# Mean work and irreversible work of a frequency-driven quantum oscillator

## 1. Premises and conventions

A particle of mass $m$ moves in one dimension with the Hamiltonian

$$H(t)=\frac{p^2}{2m}+\frac12 m\,\omega(t)^2x^2,\qquad [x,p]=i\hbar. \tag{1}$$

1. The angular frequency $\omega(t)$ is prescribed, positive, bounded and piecewise continuous on $0\le t\le\tau$, with $\omega(0)=\omega_0$ and $\omega(\tau)=\omega_1$. The Hamiltonians $H_0$ and $H_1$ at the two ends have eigenstates $|n_j\rangle$ and levels $\varepsilon_n^{(j)}=\hbar\omega_j(n+\tfrac12)$, where $j=0,1$.
2. The initial state is the Gibbs state $\rho_0=e^{-\beta H_0}/Z_0$, with $\beta=1/k_BT$.
3. The oscillator is isolated during the drive. It evolves with the unitary operator $U$ generated by (1) from $0$ to $\tau$.
4. The energy is measured projectively at $t=0$ and at $t=\tau$. Outcomes $n$ and $l$ define the work $W=\varepsilon_l^{(1)}-\varepsilon_n^{(0)}$, which is positive when done on the oscillator.

A dot denotes $d/dt$, and $\langle\cdots\rangle_0$ is the average in $\rho_0$.

## 2. Mean work as an energy difference

The first measurement gives $n$ with probability $p_n=e^{-\beta\varepsilon_n^{(0)}}/Z_0$. The second then gives $l$ with probability $P(l|n)=|\langle l_1|U|n_0\rangle|^2$. Hence

$$\langle W\rangle=\sum_{n,l}p_nP(l|n)\left(\varepsilon_l^{(1)}-\varepsilon_n^{(0)}\right).$$

Completeness of the states $|l_1\rangle$ gives $\sum_lP(l|n)=1$ and $\sum_lP(l|n)\,\varepsilon_l^{(1)}=\langle n_0|U^\dagger H_1U|n_0\rangle$. Since $\rho_0$ is diagonal in the states $|n_0\rangle$, the remaining sum is a thermal average:

$$\langle W\rangle=E_\tau-E_0,\qquad E_\tau=\langle U^\dagger H_1U\rangle_0,\qquad E_0=\langle H_0\rangle_0. \tag{2}$$

## 3. Thermal averages

The partition function at frequency $\omega_j$ is a geometric series:

$$Z_j=\sum_{n=0}^\infty e^{-\beta\hbar\omega_j(n+1/2)}=\frac{1}{2\sinh(\beta\hbar\omega_j/2)}.$$

The equilibrium free energy $F_j=-k_BT\ln Z_j$ and energy $E_j=-\partial_\beta\ln Z_j$ are therefore

$$F_j=k_BT\ln\left[2\sinh\frac{\beta\hbar\omega_j}{2}\right],\qquad E_j=\frac{\hbar\omega_j}{2}\coth\frac{\beta\hbar\omega_j}{2}. \tag{3}$$

Introduce the lowering operator $a$ of $H_0$ through

$$x=\sqrt{\frac{\hbar}{2m\omega_0}}\,(a+a^\dagger),\qquad p=i\sqrt{\frac{m\hbar\omega_0}{2}}\,(a^\dagger-a).$$

The operators $a^2$ and $a^{\dagger2}$ have no diagonal elements in the number basis, so their thermal averages vanish. With $\bar n=\langle a^\dagger a\rangle_0$ and $E_0=\hbar\omega_0(\bar n+\tfrac12)$, this leaves

$$\langle x^2\rangle_0=\frac{E_0}{m\omega_0^2},\qquad \langle p^2\rangle_0=mE_0,\qquad \langle xp+px\rangle_0=0. \tag{4}$$

## 4. Dynamics and mean work

The Heisenberg equations $\dot x_H=p_H/m$ and $\dot p_H=-m\omega^2x_H$ are linear. Let $X(t)$ and $Y(t)$ be the real solutions of

$$\ddot f+\omega(t)^2f=0 \tag{5}$$

with $X(0)=0$, $\dot X(0)=1$ and $Y(0)=1$, $\dot Y(0)=0$. Then

$$x_H=Yx+\frac{X}{m}\,p,\qquad p_H=m\dot Yx+\dot Xp \tag{6}$$

satisfy both the equations and the initial conditions. By (5), the Wronskian has zero time derivative and keeps its initial value:

$$\dot XY-X\dot Y=1. \tag{7}$$

Insert (6) at $t=\tau$ into $U^\dagger H_1U=p_H^2/2m+m\omega_1^2x_H^2/2$ and average with (4). The mixed terms vanish and the mass cancels:

$$E_\tau=\frac{E_0}{2}\left[\dot X^2+\omega_1^2X^2+\frac{\dot Y^2+\omega_1^2Y^2}{\omega_0^2}\right].$$

Define the **Husimi parameter**

$$Q^*=\left.\frac{\omega_0^2\left(\dot X^2+\omega_1^2X^2\right)+\dot Y^2+\omega_1^2Y^2}{2\omega_0\omega_1}\right|_{t=\tau}. \tag{8}$$

Then $E_\tau=Q^*(\omega_1/\omega_0)E_0$, and (2) and (3) give the **mean work**

$$\boxed{\langle W\rangle=\frac{\hbar}{2}\left(Q^*\omega_1-\omega_0\right)\coth\frac{\beta\hbar\omega_0}{2}} \tag{9}$$

Equation (5) and its initial conditions contain neither $\hbar$, $m$ nor $T$. Thus $Q^*$ is fixed by the function $\omega(t)$, and the temperature enters (9) through the hyperbolic cotangent.

## 5. Properties of the Husimi parameter

### Lower bound

Subtract (7) from (8) and complete the squares:

$$Q^*-1=\left.\frac{(\omega_1Y-\omega_0\dot X)^2+(\omega_0\omega_1X+\dot Y)^2}{2\omega_0\omega_1}\right|_{t=\tau}\ge0. \tag{10}$$

### Sudden jump

Let $\tau\to0$ with $\omega$ bounded independently of $\tau$. Integrating (5) over the interval changes $f$ and $\dot f$ by $O(\tau)$, so $X,\dot Y\to0$ and $\dot X,Y\to1$. Equations (8) and (9) become

$$Q^*_{\rm sud}=\frac{\omega_0^2+\omega_1^2}{2\omega_0\omega_1},\qquad \langle W\rangle_{\rm sud}=\frac{\omega_1^2-\omega_0^2}{2\omega_0^2}\,E_0. \tag{11}$$

With $L=\ln(\omega_1/\omega_0)$, the first of these reads $Q^*_{\rm sud}=\cosh L$.

### Mode amplitudes

Set $\xi=Y-i\omega_0X$, which solves (5), and define

$$A=\frac{\omega\xi+i\dot\xi}{2\sqrt{\omega_0\omega}},\qquad B=\frac{\omega\xi-i\dot\xi}{2\sqrt{\omega_0\omega}}.$$

Initially $A=1$ and $B=0$. Taking squared moduli and using (7) and (10) gives

$$|A|^2-|B|^2=1,\qquad Q^*=1+2|B(\tau)|^2. \tag{12}$$

Equation (6) can be written $x_H=\sqrt{\hbar/2m\omega_0}\,(\xi a+\bar\xi a^\dagger)$, where the bar on an amplitude denotes the complex conjugate. The lowering operator of $H_1$, $a_1=\sqrt{m\omega_1/2\hbar}\,(x+ip/m\omega_1)$, therefore evolves into

$$U^\dagger a_1U=A(\tau)\,a+\bar B(\tau)\,a^\dagger.$$

If $Q^*=1$, then $B(\tau)=0$ and $|A(\tau)|=1$, so $U^\dagger a_1^\dagger a_1U=a^\dagger a$. Each quantum number is then preserved: $P(l|n)=\delta_{ln}$.

### Upper bound

Assume from here to the end of this section that $\omega$ is continuously differentiable on $[0,\tau]$. Differentiating $A$ and $B$ and using (5) gives

$$\dot A=-i\omega A+gB,\qquad \dot B=i\omega B+gA,\qquad g=\frac{\dot\omega}{2\omega}. \tag{13}$$

By (12) we may write $|A|=\cosh r$ and $|B|=\sinh r$ with $r\ge0$. The term $i\omega B$ leaves $|B|$ unchanged, so $d|B|/dt\le|g||A|$ wherever $B\ne0$. This means $\dot r\le|g|$. Since $r(0)=0$,

$$r(t)\le G=\int_0^\tau|g|\,dt,\qquad Q^*=\cosh 2r(\tau)\le\cosh 2G.$$

For a monotonic protocol $2G=|L|$, and so

$$1\le Q^*\le Q^*_{\rm sud}. \tag{14}$$

No monotonic protocol between given end frequencies costs more mean work than the sudden jump.

### Adiabatic limit

Take $\omega(t)=\Omega(t/\tau)$, with a fixed, positive, twice continuously differentiable shape $\Omega$, and let $\tau\to\infty$. Then $g=O(\tau^{-1})$ and $\dot g=O(\tau^{-2})$. The integral $G$ is independent of $\tau$, so $|A|$ and $|B|$ stay bounded.

Remove the phase $\theta(t)=\int_0^t\omega\,dt'$ by setting $\tilde A=Ae^{i\theta}$ and $\tilde B=Be^{-i\theta}$. Equations (13) become

$$\frac{d\tilde A}{dt}=g\tilde Be^{2i\theta},\qquad \frac{d\tilde B}{dt}=g\tilde Ae^{-2i\theta}.$$

Integrate the second equation by parts, using $e^{-2i\theta}=(i/2\omega)\,d(e^{-2i\theta})/dt$:

$$\tilde B(\tau)=\left[\frac{ig\tilde A}{2\omega}e^{-2i\theta}\right]_0^\tau-\frac i2\int_0^\tau e^{-2i\theta}\,\frac{d}{dt}\!\left(\frac{g\tilde A}{\omega}\right)dt.$$

The boundary term is $O(\tau^{-1})$. The integrand is $O(\tau^{-2})$, so the integral is $O(\tau^{-1})$ as well. By (12), $Q^*-1=O(\tau^{-2})$, and in the limit

$$Q^*_{\rm ad}=1,\qquad \langle W\rangle_{\rm ad}=\frac{\omega_1-\omega_0}{\omega_0}\,E_0. \tag{15}$$

### A ramp of arbitrary duration

Let $\omega_1\ne\omega_0$, and let $1/\omega$ vary linearly in time:

$$\frac{1}{\omega(t)}=\frac1{\omega_0}-\mu t,\qquad \mu=\frac1\tau\left(\frac1{\omega_0}-\frac1{\omega_1}\right). \tag{16}$$

Then $\dot\omega=\mu\omega^2$, so $g=\mu\omega/2$ and $\theta(\tau)=\int d\omega/(\mu\omega)=L/\mu$. With $\theta$ as the independent variable, (13) has constant coefficients:

$$\frac{d}{d\theta}\begin{pmatrix}A\\B\end{pmatrix}=M\begin{pmatrix}A\\B\end{pmatrix},\qquad M=\begin{pmatrix}-i&\mu/2\\ \mu/2&i\end{pmatrix}.$$

Since $M^2=-\kappa^2\mathbb 1$ with $\kappa^2=1-\mu^2/4$, the exponential series sums to $e^{M\theta}=\mathbb 1\cos\kappa\theta+(M/\kappa)\sin\kappa\theta$. Applied to the initial values $A=1$, $B=0$, it gives $B=(\mu/2\kappa)\sin\kappa\theta$. Hence

$$Q^*=1+\frac{\mu^2}{2\kappa^2}\sin^2\frac{\kappa L}{\mu}. \tag{17}$$

For $|\mu|>2$, $\kappa$ is imaginary and $\sin^2(\kappa L/\mu)/\kappa^2=\sinh^2(|\kappa|L/\mu)/|\kappa|^2$. At $|\mu|=2$ this ratio takes its limit $L^2/\mu^2$.

As $|\mu|\to\infty$, (17) tends to $1+2\sinh^2(L/2)=\cosh L$, which is (11). As $\mu\to0$ it tends to $1$, which is (15). The sine vanishes for $\kappa|L/\mu|=k\pi$, so the adiabatic work is also obtained at the finite durations

$$\tau_k=\left|\frac1{\omega_0}-\frac1{\omega_1}\right|\sqrt{\frac14+\frac{k^2\pi^2}{L^2}},\qquad k=1,2,\dots \tag{18}$$

## 6. Irreversible work

Compare the equilibrium states at $\omega_0$ and $\omega_1$, both at the initial temperature $T$. By (3),

$$\Delta F=F_1-F_0=k_BT\ln\frac{\sinh(\beta\hbar\omega_1/2)}{\sinh(\beta\hbar\omega_0/2)}. \tag{19}$$

Define $W_{\rm irr}=\langle W\rangle-\Delta F$. With $u=\beta\hbar\omega_0/2$ and $v=\beta\hbar\omega_1/2$, equations (9) and (19) give

$$\boxed{\beta W_{\rm irr}=(Q^*v-u)\coth u-\ln\frac{\sinh v}{\sinh u}} \tag{20}$$

### Entropy production

Suppose that after the drive the oscillator equilibrates at fixed $\omega_1$ with a bath at $T$, in the limit of vanishing coupling energy. The bath receives the heat $E_\tau-E_1$ and gains the entropy $(E_\tau-E_1)/T$. The oscillator has passed between equilibrium states of entropy $S_j=(E_j-F_j)/T$. The total entropy change is

$$\frac{E_\tau-E_1}{T}+S_1-S_0=\frac{E_\tau-E_0-\Delta F}{T}=\frac{W_{\rm irr}}{T}.$$

### Two non-negative parts

Split $W_{\rm irr}=W_{\rm ex}+W_{\rm th}$, where $W_{\rm ex}=\langle W\rangle-\langle W\rangle_{\rm ad}$ and $W_{\rm th}=\langle W\rangle_{\rm ad}-\Delta F$. The first part is

$$\beta W_{\rm ex}=(Q^*-1)\,v\coth u, \tag{21}$$

which is non-negative by (10). It is the mean energy added by transitions between levels.

For the second part, apply Taylor's theorem with integral remainder to $\ln\sinh s$, whose first two derivatives are $\coth s$ and $-1/\sinh^2s$:

$$\beta W_{\rm th}=(v-u)\coth u-\ln\frac{\sinh v}{\sinh u}=\int_u^v\frac{v-s}{\sinh^2s}\,ds. \tag{22}$$

The integral is positive for $v>u$. For $v<u$ both the integrand and the direction of integration change sign, so it is positive again. Therefore $\langle W\rangle\ge\Delta F$, and at $T>0$ equality holds if and only if $\omega_1=\omega_0$ and $Q^*=1$.

Adiabatic driving to a different frequency thus leaves $W_{\rm irr}=W_{\rm th}>0$. It preserves the populations $p_n\propto e^{-\beta\hbar\omega_0n}$, which on the final levels form a Gibbs state at the temperature $T\omega_1/\omega_0$. The entropy $W_{\rm th}/T$ is produced when this state relaxes to $T$.

### Temperature limits

For $u,v\to0$ at fixed $\omega_1/\omega_0$, use $u\coth u\to1$ and $\sinh v/\sinh u\to\omega_1/\omega_0$:

$$\beta W_{\rm irr}\to Q^*\frac{\omega_1}{\omega_0}-1-\ln\frac{\omega_1}{\omega_0}.$$

For $T\to0$, $\coth u\to1$ and $\Delta F\to\hbar(\omega_1-\omega_0)/2$. Then $W_{\rm th}\to0$ and

$$W_{\rm irr}\to\tfrac12\hbar\omega_1\,(Q^*-1).$$

## 7. Illustration: axial motion of a Ca⁺ ion

Model the axial mode of a trapped Ca⁺ ion of mass 40 amu by (1), with a fixed trap centre and no coupling to the radial modes. The frequency is switched from $\omega_0/2\pi=$ 1 MHz to $\omega_1/2\pi=$ 2 MHz. Take the initial temperature to be 0.1 mK, so that $k_BT=$ 8.62 × 10⁻⁹ eV.

Then $u=$ 0.240 and $v=$ 0.480. The initial state has $\bar n=$ 1.62 and, by (4), an rms displacement of 23.2 nm. Equation (19) gives $\Delta F/k_BT=$ 0.722.

The table follows from (9) and (20), with $Q^*$ from (11), from (17) for the ramp (16), and from (15).

| Protocol | $Q^*$ | $\langle W\rangle/k_BT$ | $W_{\rm irr}/k_BT$ |
|---|---|---|---|
| Sudden jump | 1.2500 | 1.529 | 0.807 |
| Ramp, $\tau=$ 100 ns | 1.1933 | 1.413 | 0.691 |
| Ramp, $\tau=$ 250 ns | 1.0364 | 1.093 | 0.372 |
| Ramp, $\tau=$ 1000 ns | 1.0014 | 1.022 | 0.300 |
| Adiabatic limit | 1 | 1.019 | 0.297 |

The sudden jump costs $\langle W\rangle=$ 1.32 × 10⁻⁸ eV, of which $W_{\rm irr}=$ 6.95 × 10⁻⁹ eV is irreversible. Its larger part is $W_{\rm ex}/k_BT=$ 0.510, and the rest is $W_{\rm th}/k_BT=$ 0.297.

By (18), a ramp of duration $\tau_1=$ 363 ns removes $W_{\rm ex}$. It leaves the axial mode in a Gibbs state at 0.200 mK, with $W_{\rm irr}=W_{\rm th}=$ 2.56 × 10⁻⁹ eV. By (21), this is the least irreversible work of any protocol that satisfies premises 1–4 with these end frequencies and this initial temperature.

The irreversible work $W_{\rm irr}/k_BT$ of the ramp (16), from (17) and (20), is plotted against the duration $\tau$ for the switch from 1 MHz to 2 MHz at $T=$ 0.1 mK. It falls from the sudden-jump value 0.807 for short ramps to the floor $W_{\rm th}/k_BT=$ 0.297, which it first reaches at $\tau_1=$ 363 ns. The height above this floor is $W_{\rm ex}/k_BT$, which for longer ramps oscillates with decreasing amplitude and vanishes at each $\tau_k$ of (18).

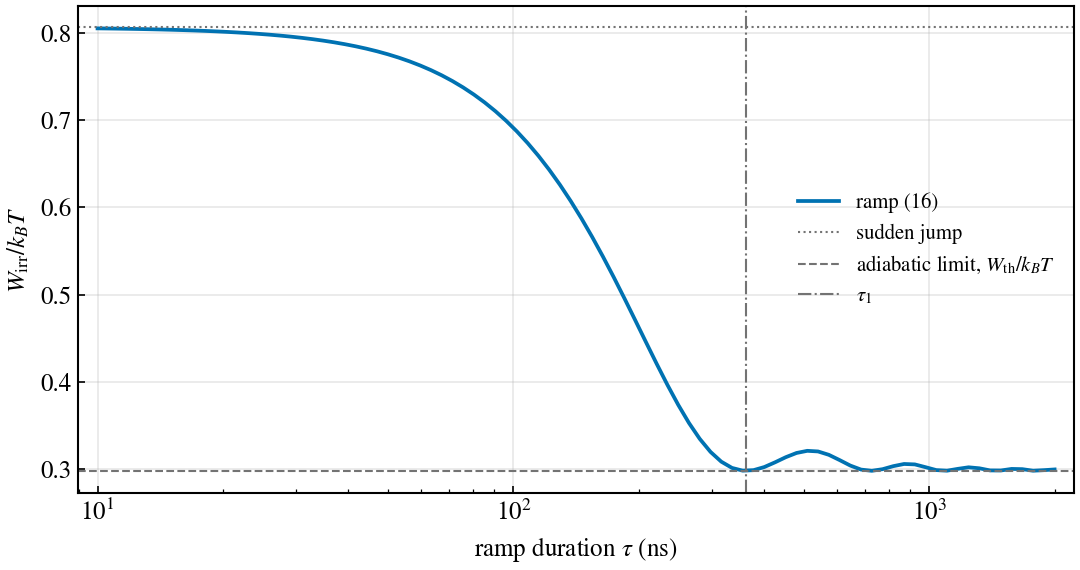

